**Student:** I have a register array of 16384 cells under heavy ions. The readout shows 64 upset cells, and some of them are neighbours. Suppose that each ion flips one cell and no more. How many neighbour pairs should chance alone produce, and how does that number respond when I change the test?

**Lecturer:** Let us fix the model, then put six changes to it. The array is a square of 128 by 128 cells. Two cells are neighbours if one lies in the 3 × 3 window centred on the other, and the centre does not count. For the baseline, opposite edges are joined, so every cell has $k=8$ neighbours. The readout contains $n$ distinct upset cells among $M$, and every set of $n$ cells is equally likely. A pair is unordered. These are the changes:

1. Twice as many upset cells accumulate before the readout.
2. The same upsets are shared equally among 4 readouts, with the array restored after each.
3. The window grows from 3 × 3 to 5 × 5.
4. The array has twice as many cells, first with the same number of upsets, then with the same upset density.
5. The edges are no longer joined.
6. The beam is stopped at a set fluence instead of at a set number of upset cells.

For each one, give me the sign and the rough size before you calculate.

**Student:** First I doubt that there is anything to predict. The upset fraction is 0.391 percent. Why would two upsets ever meet?

**Lecturer:** Because the upsets form $n(n-1)/2$ pairs, which is 2016 pairs here, and each pair has its own chance to be adjacent. Count from the side of the cells. The array contains $Mk/2$ neighbour pairs of cells. A given pair is upset in both places with probability

$$\frac{\binom{M-2}{n-2}}{\binom{M}{n}}=\frac{n(n-1)}{M(M-1)}.$$

Expectations add even when the events are dependent, so the expected number of accidental pairs is

$$A=\frac{Mk}{2}\,\frac{n(n-1)}{M(M-1)}=\frac{n(n-1)\,k}{2(M-1)}.$$

The baseline gives $A=$ 0.984.

**Student:** Is that also the expected number of clusters?

**Lecturer:** It is an upper bound on it. Call a cluster a set of at least two upset cells linked through neighbours. A cluster of $s$ cells needs at least $s-1$ neighbour pairs to hold together, and $s-1\ge 1$. Each cluster therefore uses up at least one pair, and the number of clusters cannot exceed the number of pairs. Three cells that are all mutual neighbours make one cluster but three pairs.

### Change 1: twice as many upsets

**Student:** Twice the upsets, so twice the accidents?

**Lecturer:** Divide the $2n$ upsets into two groups of $n$. Each group has its own internal pairs, which gives your factor of two. What have you left out?

**Student:** The pairs with one member in each group. There are $n^2$ of those, slightly more than the $n(n-1)$ internal pairs of both groups together. So the number rises, and by slightly more than a factor of four.

**Lecturer:** Now calculate:

$$\frac{A(2n)}{A(n)}=\frac{2n(2n-1)}{n(n-1)}=4+\frac{2}{n-1}.$$

The factor is 4.03, and the expectation becomes 3.97 pairs.

### Change 2: the same upsets in several readouts

**Student:** Here I object to any change at all. The total number of upsets is the same, and so is the array.

**Lecturer:** A pair counts if both members appear in the same readout. What happens to two upsets that fall into different readouts?

**Student:** The first is erased before the second arrives, so they cannot be counted as a pair. The number falls. With $r$ readouts, an upset shares its readout with roughly one in $r$ of the others, so I predict a factor near $1/r$.

**Lecturer:** On which side of $1/r$?

**Student:** An upset has $n/r-1$ companions in its own readout, out of $n-1$ others. The subtracted one weighs more in the smaller group, so the factor is below $1/r$.

**Lecturer:** The sum over the readouts confirms it:

$$\frac{A_r}{A}=\frac{r\,\frac{n}{r}\left(\frac{n}{r}-1\right)}{n(n-1)}=\frac{n-r}{r(n-1)}<\frac1r\qquad(r>1).$$

With 4 readouts of 16 upsets each, the factor is 0.238. All readouts together are expected to contain 0.234 accidental pairs.

### Change 3: a wider window

**Student:** The window side grows from 3 to 5 cells. The number must rise, because every pair that counted before still counts. For the size I would take the ratio of areas, $25/9$.

**Lecturer:** Can an upset be its own neighbour?

**Student:** No. I have to remove the centre from both areas. That leaves $5^2-1$ against $3^2-1$ neighbours, a factor of exactly three.

**Lecturer:** And $A$ is proportional to $k$ at fixed $n$ and $M$, so the factor passes straight through. The expectation is 2.95 pairs. The upsets have not moved. The definition of a neighbour has changed, and the accidental count with it.

### Change 4: a larger array

**Student:** More room means fewer encounters. The number falls.

**Lecturer:** With the number of upsets held fixed, yes. By how much?

**Student:** Each upset has the same $k$ neighbouring cells, but the other upsets are spread over about twice as many places. I predict a factor of about one half.

**Lecturer:** The formula gives

$$\frac{A(n,2M)}{A(n,M)}=\frac{M-1}{2M-1}<\frac12,$$

which is 0.499985 here, and the expectation is 0.492 pairs. Now keep the upset density instead. The doubled array then holds $2n$ upsets.

**Student:** Then the dilution is gone, and I would expect no change. Each upset sees the same density around it as before.

**Lecturer:** That argument concerns one upset. How many upsets are there to apply it to?

**Student:** Twice as many. So the total rises by a factor of about two, although the surroundings of each upset are nearly the same.

**Lecturer:** The word "nearly" can be made precise. A cell next to a given upset is itself upset with probability $(n-1)/(M-1)$ in the original array and $(2n-1)/(2M-1)$ in the doubled one. The second is larger whenever $M>n$, as cross-multiplication shows. Hence

$$\frac{A(2n,2M)}{A(n,M)}=2\,\frac{(2n-1)(M-1)}{(n-1)(2M-1)}>2.$$

The factor is 2.016, and the expectation is 1.98 pairs. The sign of the response to array size therefore depends on what is held fixed.

### Change 5: open edges

**Student:** Joined edges were your invention. In a flat array a corner cell has three neighbours, and an edge cell outside the corners has five. The formula needs one value of $k$ for every cell, so it fails.

**Lecturer:** Look again at where $k$ entered.

**Student:** In the number of neighbour pairs of cells, $Mk/2$. So the mean number of neighbours $\bar k$ will do, because $M\bar k/2$ still counts the pairs. Opening the edges removes pairs and adds none, so the number falls. The cells that lose neighbours lie on the border, and their share is about $4/L$ for side $L$. The effect should be a small one of order $1/L$.

**Lecturer:** Count the ordered pairs of columns whose positions differ by at most one. There are $3L-2$, and the same holds for rows. The product $(3L-2)^2$ counts ordered pairs of cells, including each cell paired with itself. Remove those $L^2$ cases and divide by $L^2$:

$$\bar k=\frac{(3L-2)^2-L^2}{L^2}=\frac{4(L-1)(2L-1)}{L^2}.$$

Relative to 8 neighbours, the factor is

$$\frac{\bar k}{8}=1-\frac{3}{2L}+\frac{1}{2L^2}.$$

The mean is 7.906 neighbours, the expectation is 0.973 pairs, and the reduction is 1.17 percent.

### Change 6: stopping at a set fluence

**Student:** Now the number of upset cells varies from run to run, but I choose the fluence so that its mean is the old $n$. High runs and low runs should cancel.

**Lecturer:** They cancel in the mean of the number of upsets. Does the number of pairs grow in a straight line with the number of upsets?

**Student:** No, it grows with $N(N-1)$, if $N$ is the number in one run. That curve bends upwards, so a high run adds more pairs than an equally low run removes. The expectation rises.

**Lecturer:** For the size, take each cell to be upset at readout with probability $p$, independently of the others, and set $Mp=n$. Both members of a neighbour pair are upset with probability $p^2$, so

$$A_{\text{fluence}}=\frac{Mk}{2}\,p^2=\frac{k n^2}{2M},\qquad
\frac{A_{\text{fluence}}}{A}=\frac{n(M-1)}{M(n-1)}.$$

This ratio exceeds 1 for $M>n$. Its value is 1.016, and the expectation is 1 pairs.

**Student:** Can I see that the excess really comes from the fluctuation?

**Lecturer:** Write the mean of $N(N-1)$ as $n^2-n$ plus the variance of $N$. A fixed count has zero variance. Independent cells have variance $Mp(1-p)=n(1-n/M)$, and the sum is $n^2(M-1)/M$. Put that in place of $n(n-1)$ in the formula for $A$, and $kn^2/(2M)$ returns.

### The six answers together

**Student:** Then my table, with joined edges and a set count unless the line says otherwise, is this:

| Change | Sign | Factor | Expected pairs |
|---|---|---|---|
| Baseline | none | 1 | 0.984 |
| 1. Twice the upsets | up | 4.03 | 3.97 |
| 2. Upsets shared among 4 readouts | down | 0.238 | 0.234 |
| 3. Window 5 × 5 | up | 3 | 2.95 |
| 4a. Twice the cells, same upsets | down | 0.500 | 0.492 |
| 4b. Twice the cells, same density | up | 2.02 | 1.98 |
| 5. Open edges | down | 0.988 | 0.973 |
| 6. Set fluence, same mean count | up | 1.02 | 1 |

Suppose I want to undo the wider window of change 3 by reading more often. How many equal readouts do I need?

**Lecturer:** The window multiplies $A$ by three, and $r$ readouts multiply it by $(n-r)/[r(n-1)]$. Require the product to be at most 1:

$$3(n-r)\le r(n-1)\quad\Longrightarrow\quad r\ge\frac{3n}{n+2}.$$

**Student:** The bound is 2.91, so three readouts would satisfy it, but 64 upsets do not divide equally by three. With 4 readouts they do, and the expected total is 0.703 pairs, below the baseline of 0.984.

All four curves bend upwards as the upsets accumulate, and the wider window with 4 readouts stays below the 3 × 3 window with one readout over the whole range. The curves give the expected total of accidental pairs against the total number $n$ of upset cells, for 16384 cells with joined edges and a set count.

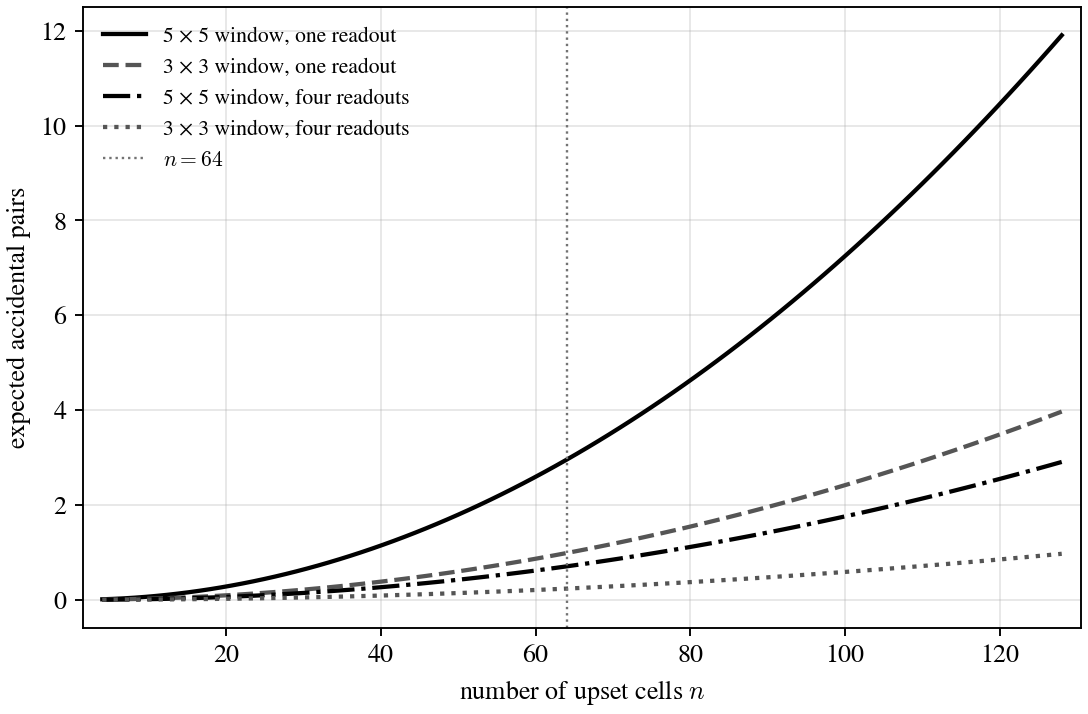

